# Appendix: Thermal phase error in the injection-locking range

## Result and assumption

A micromechanical oscillator has resonance frequency $\omega_0$, quality factor $Q$ and a fixed amplitude. A sustaining force of amplitude $F_s$ keeps it running, and a force of amplitude $F_i$ is injected at $\omega_i$. With $\gamma=\omega_0/(2Q)$ and $r=F_i/F_s$, the oscillator locks to the injected force for

$$|\omega_i-\omega_0|\le \gamma r .$$

Outside this range the beat frequency is $\sqrt{(\omega_i-\omega_0)^2-(\gamma r)^2}$.

The assumption examined here is that the sustaining force acts exactly in phase with the velocity, so that the free oscillator runs at $\omega_0$. In the thermal actuator modelled below, this phase is set by heat flow. Let the force instead lead the velocity by an angle $\psi$, with $|\psi|<\pi/2$.

## Where the phase enters

The displacement is $x=a\cos(\omega_i t+\varphi)$ and obeys

$$m\ddot x+\frac{m\omega_0}{Q}\dot x+m\omega_0^2x=-S\sin(\omega_i t+\varphi+\psi)-F_i\sin\omega_i t .$$

Here $S$ is the momentary amplitude of the sustaining force, and $F_s$ is its value without injection. The premises are:

- $Q\gg1$ and $|\omega_i-\omega_0|\ll\omega_0$, with $a$, $\varphi$ and $S$ changing little in one cycle;
- an amplitude control that adjusts $S$ without delay on the slow time scale and keeps $a$ fixed;
- constant $\omega_0$ and $\psi$ over the frequencies considered, and $F_i<F_s\cos\psi$, which keeps $S$ positive.

Write $x=\mathrm{Re}(ae^{i\varphi}e^{i\omega_i t})$ and keep the leading slow terms. With $\dot a=0$ this gives

$$i\dot\varphi+\gamma+i(\omega_i-\omega_0)=\frac{Se^{i\psi}+F_ie^{-i\varphi}}{2m\omega_0a}.$$

The real part is the power balance. Without injection it reads $2m\omega_0\gamma a=F_s\cos\psi$. With injection and the same $a$, it requires

$$S=F_s-F_i\frac{\cos\varphi}{\cos\psi}.$$

The imaginary part governs the phase:

$$\dot\varphi=-(\omega_i-\omega_0)+\gamma\,\frac{S\sin\psi-F_i\sin\varphi}{F_s\cos\psi}.$$

The assumption enters here. For $\psi=0$ the term in $S$ vanishes, and the original locking range follows. For $\psi\ne0$ the sustaining force also shifts the frequency, and the amplitude control makes that shift depend on $\varphi$.

## The corrected range

Inserting $S$ and combining the sine and cosine terms gives

$$\dot\varphi=\omega_f-\omega_i-\Omega\sin(\varphi+\psi),$$

$$\omega_f=\omega_0+\gamma\tan\psi,\qquad \Omega=\frac{\gamma r}{\cos^2\psi}=\gamma r(1+\tan^2\psi).$$

A constant phase exists for $|\omega_i-\omega_f|\le\Omega$. Inside this interval the solution with $\cos(\varphi+\psi)>0$ is stable, because a small phase deviation decays at the rate $\Omega\cos(\varphi+\psi)$.

Outside the interval, the time for the phase to slip by $2\pi$ is

$$T_b=\int_0^{2\pi}\frac{d\theta}{|\omega_i-\omega_f|-\Omega\sin\theta}
=\frac{2\pi}{\sqrt{(\omega_i-\omega_f)^2-\Omega^2}} .$$

The beat frequency is therefore $\omega_b=\sqrt{(\omega_i-\omega_f)^2-\Omega^2}$.

For small $\psi$ the centre of the range moves by $\gamma\psi$, while its half-width changes by $\gamma r\psi^2$. The first correction is thus a displacement of the range. Relative to the half-width it is $\psi/r$, so a weaker injection makes the same phase error more important.

## The phase lead of a silicon thermal actuator

Take a piezoresistive silicon beam of length $L$ as the actuator, with both ends held at the base temperature. In this model the current is constant within a cycle, and extension $x$ lowers the resistance. The oscillating heating power per volume is then $p=-\beta x$ with $\beta>0$, taken as uniform along the beam. The axial stress is taken as uniform along the beam, so the thermal force is proportional to the mean temperature oscillation.

With thermal conductivity $\kappa$ and heat capacity per volume $C$, the complex temperature amplitude obeys

$$i\omega_0CT=\kappa T''+p,\qquad T(\pm L/2)=0 .$$

Its solution is

$$T=\frac{p}{i\omega_0C}\left[1-\frac{\cosh qy}{\cosh(qL/2)}\right],\qquad q=\frac{1+i}{\ell},\qquad \ell=\sqrt{\frac{2\kappa}{\omega_0C}} .$$

Averaging over the beam gives

$$\bar T=\frac{p}{i\omega_0C}\,G,\qquad G=1-\frac{\tanh(qL/2)}{qL/2}.$$

Since $p=-\beta x$, the factor $p/(i\omega_0C)$ is in phase with the velocity. The lead is therefore $\psi=\arg G$. For $L\gg\ell$ the hyperbolic tangent tends to 1, and

$$G=1-\frac{\ell}{L}+i\frac{\ell}{L},\qquad \tan\psi=\frac{\ell}{L-\ell}.$$

To first order $\psi=\ell/L$. Heat loss through the ends advances the temperature oscillation, and the locking range moves upward:

$$\omega_f-\omega_0=\gamma\frac{\ell}{L}=\frac{\omega_0}{2Q}\frac{\ell}{L}.$$

## Size of the correction

Consider a resonance at 5 MHz, a beam length of 20 µm and a force ratio $r$ = 0.05. The quality factor is assumed to be 5000, and the heat capacity per volume is assumed to be 1.6 × 10⁶ J/(m³ K). The thermal conductivity of silicon is 130 W/(m K) (compiled value, Ioffe Institute). The results below belong to this model.

The thermal length is $\ell$ = 2.27 µm, which gives $\ell/L$ = 0.114. The formula for $L\gg\ell$ yields $\tan\psi$ = 0.1283; retaining the hyperbolic tangent yields 0.1283. The former value is used in the table, which lists frequencies relative to $\omega_0/2\pi$.

| Treatment | Lower edge (Hz) | Centre (Hz) | Upper edge (Hz) |
|---|---:|---:|---:|
| $\psi=0$ | −25 | 0 | 25 |
| First order in $\ell/L$ | 31.9 | 56.9 | 81.9 |
| $\tan\psi=\ell/(L-\ell)$ | 38.7 | 64.2 | 89.6 |

The first-order displacement is 2.27 times the original half-width. With the full $\tan\psi$, the half-width itself grows by 1.6 percent. The corrected interval lies entirely above the original one, so no injection frequency satisfies both locking conditions.

An injected force at $\omega_0$ shows the consequence. The original condition places it at the centre of the locking range. In the corrected model it does not lock, and the beat frequency is

$$\frac{\omega_b}{2\pi}=\frac{\gamma}{2\pi}\sqrt{\tan^2\psi-r^2(1+\tan^2\psi)^2},$$

which equals 58.9 Hz.

To first order in $\ell/L$, the frequency $\omega_0$ lies within the locking range if $\ell/L\le r$, or $L\ge\ell/r$. For the stated force ratio this length is 45.5 µm. The quality factor cancels from this condition, because the displacement and the half-width are both proportional to $\gamma$.

The edges of the locking range, relative to $\omega_0/2\pi$, are plotted against the beam length $L$ for $\tan\psi=\ell/(L-\ell)$ and for $\psi=0$, with the resonance at 5 MHz, $r$ = 0.05, $Q$ = 5000 and the material values held fixed. For the shortest beams the corrected range lies entirely above the original one, and it moves down towards it as $L$ grows. Its lower edge reaches $\omega_0$ at $L$ = 47.6 µm, slightly above the first-order length.

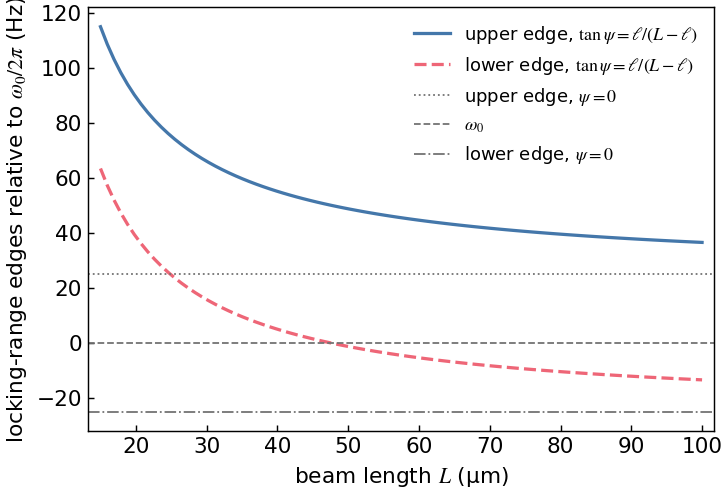

